# Adhesion of a plastically flattened particle

**Comment 1. Symbols and premises**

A sphere of radius $R$ touches a flat wall in a liquid. The contact is a disc of radius $a\ll R$. Pulling forces $F$ on the particle are counted positive.

- The work of adhesion $w$ is the energy gained per unit area when the two wetted faces join with the liquid expelled. The same $w$ is paid back per unit area on separation. The range of the attraction is taken as zero, so the adhesion energy is $-\pi a^2w$.
- The particle flows plastically and the wall does not. While the contact grows, the particle resists with a constant mean pressure $H$, its hardness.
- No external load acts during formation. Weight, flow forces and electrical forces outside the contact are left out.
- Motion is slow, and the liquid carries off any energy released in excess of the plastic work, so the particle has no kinetic energy.
- In the elastic calculation, both bodies are isotropic linear elastic half-spaces near the contact, without shear traction between them. Their combined modulus $E^*$ is defined by
$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$
- The flattened faces fit together without residual stress when the pull begins.

**Comment 2. How approach and contact radius are tied**

Let the sphere's centre approach the wall by $\delta$, and let the flattened part be the cap that the wall plane would cut off. Material pushed out of the cap is assumed not to alter the contact radius. The geometry of the sphere gives
$$a^2=2R\delta-\delta^2 .$$
For $a\ll R$ the leading terms are
$$\delta=\frac{a^2}{2R},\qquad d\delta=\frac{a\,da}{R}.$$
The plastic resistance $\pi a^2H$ acts through $d\delta$, so the work dissipated up to radius $a$ is
$$D(a)=\int_0^a \pi x^2H\,\frac{x\,dx}{R}=\frac{\pi Ha^4}{4R}.$$
This equals $H$ times the volume of the cap to leading order in $a/R$.

**Comment 3. Why the increments are balanced, not the totals**

Growth of the contact by $da$ releases the adhesion energy $2\pi aw\,da$ and costs the plastic work $\pi Ha^3\,da/R$. Growth proceeds as long as the release covers the cost:
$$2\pi aw\ \ge\ \frac{\pi Ha^3}{R}.$$
It stops at equality, hence
$$\boxed{a=\sqrt{\frac{2wR}{H}}}$$
Equating the totals $\pi a^2w$ and $D(a)$ would instead give $a^2=4wR/H$. At that radius the next increment costs twice what it releases. To get there, the particle would have to store the earlier surplus as kinetic energy, which the premises exclude.

The surplus can be found explicitly. At the radius in the box, $Ha^2/(4R)=w/2$, so $D=\pi a^2w/2$. Half of the adhesion energy has gone into plastic work and the other half has been carried off by the liquid.

**Comment 4. The force hidden in the energy balance**

If a compressive load $P$ were present, its work $P\,d\delta$ would enter the balance:
$$P\,d\delta+2\pi aw\,da=\pi a^2H\,d\delta .$$
With $a\,da=R\,d\delta$ this becomes
$$P+2\pi wR=\pi a^2H .$$
Adhesion therefore acts during growth like a compressive load $2\pi wR$. For $P=0$ the radius of Comment 3 returns, together with the relation
$$\pi a^2H=2\pi wR,$$
which is needed again in Comment 9.

**Comment 5. Why the flattened joint moves like a rigid punch**

Now the particle is pulled. Because the faces are joined and fit without stress, every point of the contact undergoes the same relative elastic displacement $u$ as long as the radius stays $a$. The tensile traction that produces this is
$$p(r)=\frac{F}{2\pi a\sqrt{a^2-r^2}} .$$
Its integral over the disc is
$$\int_0^a p(r)\,2\pi r\,dr=\frac Fa\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=F .$$

The uniformity of $u$ can be proved directly. By Boussinesq's solution for a point force on a half-space, a force $dF$ at distance $s$ contributes $dF/(\pi E^*s)$ to the relative displacement of the two surfaces. Choose any point in the disc and use polar coordinates $(s,\varphi)$ centred there. The area element $s\,ds\,d\varphi$ cancels the factor $1/s$, so
$$u=\frac1{\pi E^*}\int d\varphi\int p\,ds .$$
Opposite rays join into full chords, and $\varphi$ then runs over a half-turn. On a chord of half-length $c$, let $t$ be the distance from its midpoint. Then $a^2-r^2=c^2-t^2$, and
$$\int_{-c}^{c}\frac{dt}{\sqrt{c^2-t^2}}=\int_{-1}^{1}\frac{dv}{\sqrt{1-v^2}}=\pi .$$
The result does not depend on the chord. The half-turn supplies another factor $\pi$, so every point of the disc has
$$u=\frac1{\pi E^*}\,\frac{F}{2\pi a}\,\pi^2=\frac{F}{2aE^*}.$$

**Comment 6. The sign of the energy under a fixed pull**

The elastic energy is $Fu/2=F^2/(4aE^*)$. The potential energy of the constant pull is $-Fu=-F^2/(2aE^*)$. With the adhesion energy, the total is
$$\Pi(a)=-\frac{F^2}{4aE^*}-\pi a^2w .$$
Leaving out the potential of the pull would reverse the sign of the first term and leave no equilibrium between load and adhesion.

Differentiation gives
$$\frac{d\Pi}{da}=\frac{F^2}{4a^2E^*}-2\pi aw .$$
If this is positive, a smaller contact has a lower energy and the edge peels inward. Peeling therefore begins at
$$\boxed{F_{\rm el}=\sqrt{8\pi E^*wa^3}}$$
Below this load the derivative is negative, and a larger contact would be favoured. $\Pi$ does not describe such growth, because the surfaces outside the flattened disc curve apart; the radius is taken to stay at $a$ until peeling begins.

Compliance elsewhere in the system does not alter the threshold. If it adds a displacement $CF$, with $C$ independent of $a$, the total energy gains $-CF^2/2$, whose derivative with respect to $a$ is zero.

**Comment 7. Why the start of peeling is also the pull-off**

The second derivative is
$$\frac{d^2\Pi}{da^2}=-\frac{F^2}{2a^3E^*}-2\pi w<0 .$$
The equilibrium is a maximum of the energy. Once the edge has moved inward under a constant pull, $F_{\rm el}$ for the smaller radius lies below the applied load, so peeling continues to complete separation.

A rigid grip that fixes $u$ gives the same threshold. The elastic energy is then $E^*au^2$ and the grip does no work, so
$$\frac{d}{da}\left(E^*au^2-\pi a^2w\right)=E^*u^2-2\pi aw .$$
Inserting $u=F/(2aE^*)$ restores the derivative of Comment 6. The second derivative at fixed $u$ is $-2\pi w$, again negative, so this joint also separates without a stable intermediate radius.

**Comment 8. The exponents of the combined formula**

Inserting the radius from Comment 3 gives
$$F_{\rm el}=\sqrt{8\pi E^*w}\left(\frac{2wR}{H}\right)^{3/4}
=2^{9/4}\sqrt{\pi}\;E^{*1/2}\,w^{5/4}\,R^{3/4}\,H^{-3/4}.$$
The exponent of $w$ has two sources: $3/4$ comes from the larger contact and $1/2$ from the tougher joint. The hardness enters through the contact radius and therefore means the hardness during formation. The modulus enters through separation.

These exponents hold at fixed values of the other quantities and under the premise that separation is elastic. That premise has to be checked against the load that the flattened metal can transmit.

**Comment 9. The plastic ceiling on the pull**

Let $H_s$ be the mean tensile stress at which the metal next to the intact contact flows during separation. Suppose the particle moves away by $d\delta$ while the metal stretches and the contact radius stays at $a$. No contact area is lost, so the adhesion energy does not change. The work balance is
$$F\,d\delta=\pi a^2H_s\,d\delta .$$
For a perfectly plastic solid at small changes of shape, the upper-bound theorem of limit analysis states that such a flow mechanism bounds the load from above:
$$F\le\pi a^2H_s .$$
Elastic separation therefore requires $F_{\rm el}\le\pi a^2H_s$. This condition is necessary; the elastic calculation also presumes that the edge of the contact does not flow.

If the metal has neither hardened nor softened since formation, and reversed flow meets the same resistance, then $H_s=H$. Comment 4 turns the ceiling into
$$\boxed{F\le\pi a^2H=2\pi wR\qquad(H_s=H)}$$
Hardness has cancelled: a softer particle has a larger contact, which carries a proportionally smaller stress.

**Comment 10. Why unchanged hardness rules out elastic separation**

Compare the elastic force with the ceiling for $H_s=H$ through the ratio
$$\beta=\frac{F_{\rm el}}{\pi a^2H}.$$
Squaring, and using $w=a^2H/(2R)$, gives
$$\beta^2=\frac{8E^*w}{\pi aH^2}=\frac{4E^*a}{\pi RH}.$$

The formation step neglected elastic displacement beside plastic approach. The size of the neglected part is estimated with the formula of Comment 5, with the load $\pi a^2H$ put on a disc of radius $a$:
$$\delta_e=\frac{\pi a^2H}{2aE^*}=\frac{\pi aH}{2E^*},\qquad
\delta_p=\frac{a^2}{2R}.$$
Their ratio is
$$\frac{\delta_p}{\delta_e}=\frac{E^*a}{\pi RH}=\frac{\beta^2}{4}.$$
In this estimate the fully plastic premise is $\delta_e\ll\delta_p$, which is the same as $\beta^2\gg4$. Already at $\delta_e<\delta_p$ the ratio exceeds 2, and the elastic force is more than twice the load that an unchanged metal can transmit.

The two stages can be joined in these ways:

- **Hardened contact.** If $H_s\ge\beta H$, the load ceiling permits elastic separation. With an elastic edge as well, the pull-off force is $F_{\rm el}$, proportional to $R^{3/4}H^{-3/4}$ with $H$ taken at formation.
- **Unchanged contact.** If $H_s=H$, the elastic force is out of reach. The pull-off force is at most $2\pi wR$, a bound proportional to $R$ and independent of $H$ and $E^*$.

**Comment 11. A copper particle on tantalum nitride**

Take a copper particle of diameter 500 nm on tantalum nitride in deoxygenated water, so $R=$ 250 nm. The model uses an assumed work of adhesion $w=$ 0.5 J/m² for the wetted faces and an assumed hardness $H=$ 0.5 GPa for the copper. The nitride is represented by an assumed modulus $M_2=E_2/(1-\nu_2^2)=$ 400 GPa.

For copper, the compiled room-temperature values listed by Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The particle is modelled as an aggregate of randomly oriented crystallites. Its bulk modulus is $K=(C_{11}+2C_{12})/3$. Its shear modulus $G$ is taken as the Hill average, the mean of the Voigt and Reuss values
$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$
For an isotropic solid,
$$M_1=\frac{E_1}{1-\nu_1^2},\qquad \frac{4}{M_1}=\frac{1}{G}+\frac{1}{K+G/3}.$$
This gives $M_1=$ 145 GPa, and $1/E^*=1/M_1+1/M_2$ gives $E^*=$ 106 GPa.

The formulas then yield:

| Quantity | Model value |
|---|---|
| contact radius $a$ | 22.4 nm |
| plastic approach $\delta_p$ | 1 nm |
| neglected elastic part $\delta_e/\delta_p$ (estimate) | 0.165 |
| elastic separation force $F_{\rm el}$ | 3.87 µN |
| mean stress needed for it, $\beta H$ | 2.46 GPa |
| ceiling for unchanged hardness, $2\pi wR$ | 0.785 µN |

The elastic force exceeds the ceiling by the factor $\beta=$ 4.92. For the model particle with unchanged hardness, the pull-off force is therefore at most 0.785 µN. The larger value, 3.87 µN, requires a contact that has hardened after formation to at least 2.46 GPa and separates elastically.

The elastic separation force falls as the hardness during formation rises, while the ceiling for unchanged hardness stays level. Both are plotted against $H$ for the copper particle, with $R=$ 250 nm, $w=$ 0.5 J/m² and $E^*=$ 106 GPa held fixed. The elastic force lies above the ceiling over the whole range shown, but the gap narrows towards harder particles.

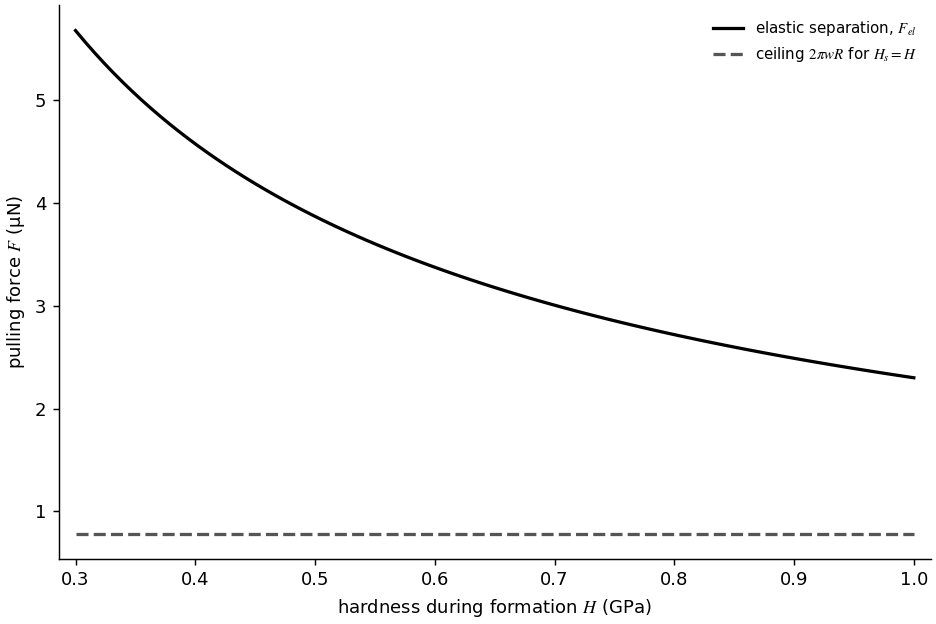

